# Nuclear straggling from the reduced stopping curve: response to energy, screening and target mass

## Statement

An ion of mass $M_1$, atomic number $Z_1$ and energy $E$ strikes target atoms at rest, of mass $M_2$ and atomic number $Z_2$. Collisions are elastic and binary, and $T$ is the energy transferred in one of them. Define

$$C=\frac{Z_1Z_2e^2}{4\pi\varepsilon_0},\qquad \gamma=\frac{4M_1M_2}{(M_1+M_2)^2},\qquad \epsilon=\frac{aE}{C}\,\frac{M_2}{M_1+M_2},$$

where $a$ is the screening length, and $\gamma E$ is the largest possible transfer. Lindhard scaling is the premise that one function $f$ gives the cross-section at every energy:

$$d\sigma=\pi a^2\,\frac{f(t^{1/2})}{2t^{3/2}}\,dt,\qquad t=\epsilon^2\frac{T}{\gamma E},\qquad 0<t\le\epsilon^2 .$$

The reduced stopping $s_n$ is defined through the stopping cross-section,

$$S=\int T\,d\sigma=\pi a^2\gamma E\,\frac{s_n(\epsilon)}{\epsilon}.$$

**Sum rule.** If $f$ is integrable at zero, the straggling cross-section is

$$W=\int T^2d\sigma=\frac{\pi a^2(\gamma E)^2}{\epsilon^4}\left[\epsilon^3s_n(\epsilon)-2\int_0^\epsilon x^2s_n(x)\,dx\right].$$

**Response form.** Call the bracket $J(\epsilon)$. Then

$$W=16\pi\left(\frac{M_1}{M_1+M_2}\right)^2C^2\,D(\epsilon),\qquad D=\frac{J(\epsilon)}{\epsilon^2},$$

$$p\equiv\frac{d\ln D}{d\ln\epsilon}=\frac{\epsilon^3f(\epsilon)}{J(\epsilon)}-2,\qquad f(\epsilon)=s_n+\epsilon\,\frac{ds_n}{d\epsilon}.$$

For a given pair of masses and atomic numbers, energy and screening length enter $W$ through $\epsilon$ alone.

In a layer with $n$ atoms per unit area, thin enough for $E$ to be treated as constant, independent collisions give the energy loss a variance $nW$. The r.m.s. spread therefore changes as $\sqrt W$ at fixed $n$.

## The question

Bismuth ions enter silicon at 200 keV. How does $W$ respond when one condition is changed and the others are held?

The inputs are $Z_1=$ 83, $Z_2=$ 14, $M_1=$ 209 amu and $M_2=$ 28 amu. The screening length is assumed to be 0.010 nm, and the stopping curve is an assumed model,

$$s_n(x)=\frac{\ln(1+x)}{2\,(x+b\sqrt x)},$$

with assumed $b=$ 0.2. The numbers below are results of this model. They start from $\epsilon=$ 0.141, $D=$ 0.0157 and $W=$ 1.72 keV² nm².

For this curve $0<p<3/2$ whenever $\epsilon\le1$, as proved below. At the starting point $p=$ 1.05.

## Four changes

### 1. The energy is raised from 200 to 400 keV

**Reasoning.** The masses and $C$ stay fixed, so $W$ follows $D(\epsilon)$, and $\epsilon$ doubles. Since $p>0$, the straggling rises. Since $p<3/2$, it rises by a factor below $2^{3/2}$. The square of the largest transfer grows fourfold, but the factor $J/\epsilon^4$ falls, because its logarithmic slope is $p-2$. Holding $p$ at its starting value gives the estimate $2^p=$ 2.08.

**Calculation.** The sum rule at both energies gives $W'/W=$ 2.00. The exponent has fallen to 0.944 at the higher energy.

### 2. The screening length is increased from 0.010 nm to an assumed 0.011 nm

**Reasoning.** The area $\pi a^2$ grows, while the larger $\epsilon$ reduces $J/\epsilon^4$. The net exponent is again $p$, so $W$ rises. The change is equivalent to keeping the old screening length and raising the energy to 220 keV. The estimate is $(a'/a)^p=$ 1.11, against 1.21 from the area factor alone.

**Calculation.** The sum rule gives $W'/W=$ 1.10.

### 3. The target isotope is changed from mass 28 to 30 amu

**Reasoning.** The atomic numbers and the screening length are held, so $C$ is unchanged. Two effects compete. The factor $[M_1/(M_1+M_2)]^2$ falls, while $\epsilon$ rises in proportion to $M_2/(M_1+M_2)$. Logarithmic differentiation gives

$$\frac{\partial\ln W}{\partial\ln M_2}=\frac{pM_1-2M_2}{M_1+M_2}.$$

The sign is positive when $p>2M_2/M_1$. Here the threshold is 0.268 and $p$ exceeds it, so the heavier isotope increases the straggling. The exponent is 0.693, which gives an estimated factor of 1.05.

**Calculation.** With the new mass in both $\epsilon$ and the prefactor, $W'/W=$ 1.05.

### 4. The stopping curve is raised below the entry energy

Let $\epsilon_0$ be the starting value of $\epsilon$. Replace the curve on $0<x\le\epsilon_0$ by

$$\tilde s_n(x)=s_n(x)\left[1+\eta\left(1-\frac{x}{\epsilon_0}\right)\right],$$

with assumed $\eta=$ 0.1. The stopping at the entry energy is unchanged, because the added term vanishes at $x=\epsilon_0$.

**Reasoning.** The first term of the sum rule is fixed, and the integral with the minus sign grows. The straggling therefore falls, although no value of the stopping curve has been lowered. In terms of collisions, $xs_n(x)=\int_0^x f(x')\,dx'$ measures the part of the stopping cross-section due to transfers up to $\gamma E\,x^2/\epsilon_0^2$. It is raised for $0<x<\epsilon_0$ and unchanged at $x=\epsilon_0$, so part of the stopping cross-section has moved from large transfers to small ones, while its total is unchanged.

For the size, take the small-$x$ form $s_n\propto\sqrt x$. The relative change is then

$$-2\eta\,\frac{\int_0^1y^{5/2}(1-y)\,dy}{1-2\int_0^1y^{5/2}\,dy}=-\frac{8\eta}{27},$$

which is −2.96 %.

**Calculation.** The full curve gives

$$\frac{W'}{W}=1-\frac{2\eta}{J(\epsilon_0)}\int_0^{\epsilon_0}x^2s_n(x)\left(1-\frac{x}{\epsilon_0}\right)dx,$$

or 0.9580, a change of −4.20 %.

### Summary

| Change | Predicted sign | Estimated $W'/W$ | Calculated $W'/W$ | Change in r.m.s. spread |
|---|---|---:|---:|---:|
| Energy 200 → 400 keV | + | 2.08 | 2.00 | 41.5 % |
| Screening length 0.010 → 0.011 nm | + | 1.11 | 1.10 | 5.11 % |
| Target mass 28 → 30 amu | + | 1.05 | 1.05 | 2.37 % |
| Stopping raised below entry | − | 0.970 | 0.958 | −2.12 % |

## Proof of the sum rule

Put $t=x^2$, so that $dt=2x\,dx$ and $T=\gamma E\,x^2/\epsilon^2$. The cross-section becomes

$$d\sigma=\pi a^2\,\frac{f(x)}{x^2}\,dx,\qquad 0<x\le\epsilon .$$

The first moment is

$$S=\frac{\pi a^2\gamma E}{\epsilon^2}\int_0^\epsilon f(x)\,dx .$$

Comparison with the definition of $s_n$ gives

$$\epsilon s_n(\epsilon)=\int_0^\epsilon f(x)\,dx,\qquad f(x)=\frac{d}{dx}\left[x s_n(x)\right].$$

The stopping curve thus determines the scattering function. The second moment carries two more powers of $x$:

$$W=\frac{\pi a^2(\gamma E)^2}{\epsilon^4}\int_0^\epsilon x^2f(x)\,dx .$$

Insert $f=(xs_n)'$ and integrate by parts:

$$\int_0^\epsilon x^2(xs_n)'\,dx=\left[x^3s_n\right]_0^\epsilon-2\int_0^\epsilon x^2s_n\,dx .$$

The lower boundary term vanishes, because $xs_n\to0$ when $f$ is integrable at zero. This is the sum rule, with $J(\epsilon)=\int_0^\epsilon x^2f\,dx$.

## Proof of the response form

The definition of $\epsilon$ gives $aE/\epsilon=C(M_1+M_2)/M_2$. Hence

$$\frac{\gamma aE}{\epsilon}=\frac{4M_1}{M_1+M_2}\,C .$$

Squaring this and multiplying by $\pi J/\epsilon^2$ gives the stated $W$. Since $J'(\epsilon)=\epsilon^2f(\epsilon)$, differentiation of $\ln D=\ln J-2\ln\epsilon$ gives the stated $p$.

## Proof of the bounds on the exponent

With $y=\sqrt x$, the assumed curve obeys $xs_n=y\ln(1+x)/[2(y+b)]$. Differentiation gives

$$f(x)=\frac12\left[\frac{y}{(y+b)(1+x)}+\frac{b\ln(1+x)}{2y(y+b)^2}\right],$$

which is positive for $x>0$.

**Upper bound.** Division by $y$ gives

$$\frac{f}{\sqrt x}=\frac12\left[\frac{1}{(y+b)(1+x)}+\frac{b}{2(y+b)^2}\,\frac{\ln(1+x)}{x}\right].$$

Each factor decreases with $x$, so $f/\sqrt x$ exceeds its end value throughout $0<x<\epsilon$. Therefore

$$J=\int_0^\epsilon x^{5/2}\frac{f}{\sqrt x}\,dx>\frac{f(\epsilon)}{\sqrt\epsilon}\,\frac{2\epsilon^{7/2}}{7}=\frac27\,\epsilon^3f(\epsilon),$$

and $p<7/2-2=3/2$.

**Lower bound.** Multiplication by $x$ gives

$$xf=\frac12\left[\frac{x}{1+x}\,\frac{y}{y+b}+\frac b2\,\ln(1+x)\,\frac{y}{(y+b)^2}\right].$$

The first term increases. In the second, the logarithmic slope of $\ln(1+x)$ with respect to $x$ is

$$\frac{x}{(1+x)\ln(1+x)}>\frac1{1+x}\ge\frac12\qquad(0<x\le1),$$

because $\ln(1+x)<x$. The slope of $y/(y+b)^2$ is $(b-y)/[2(b+y)]>-1/2$. Their sum is positive, so $xf$ increases up to $x=1$. For $\epsilon\le1$ it follows that

$$J=\int_0^\epsilon x\,(xf)\,dx<\epsilon f(\epsilon)\,\frac{\epsilon^2}{2},$$

and $p>0$. The largest $\epsilon$ used in the four changes is 0.282, which lies inside this range.

The exponent $p$ is plotted against the ion energy for bismuth in silicon, with $M_2=$ 28 amu, the screening length held at 0.010 nm and $b=$ 0.2. It falls as the energy rises and stays below the bound 3/2. Over the whole plotted range it also lies above the threshold $2M_2/M_1$ of the third change, so a small increase in target mass raises the straggling at each of these energies.

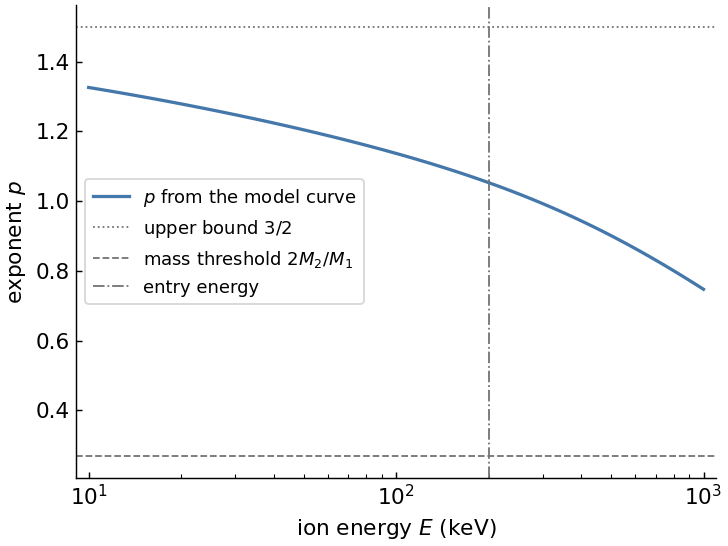

## Admissibility of the changed stopping curve

A stopping curve is admissible here if its scattering function is not negative. For the fourth change,

$$\tilde f=f\left[1+\eta\left(1-\frac{x}{\epsilon_0}\right)\right]-\eta\,\frac{x}{\epsilon_0}\,s_n\ \ge\ f-\eta s_n .$$

The ratio $f/s_n$ is the logarithmic slope of $xs_n$. This is the slope of $\ln(1+x)$ plus the positive slope of $y/(y+b)$, so $f/s_n>1/2$ for $0<x\le1$. Hence $\tilde f>(1/2-\eta)s_n>0$ for the assumed $\eta$, and the changed curve belongs to a non-negative cross-section.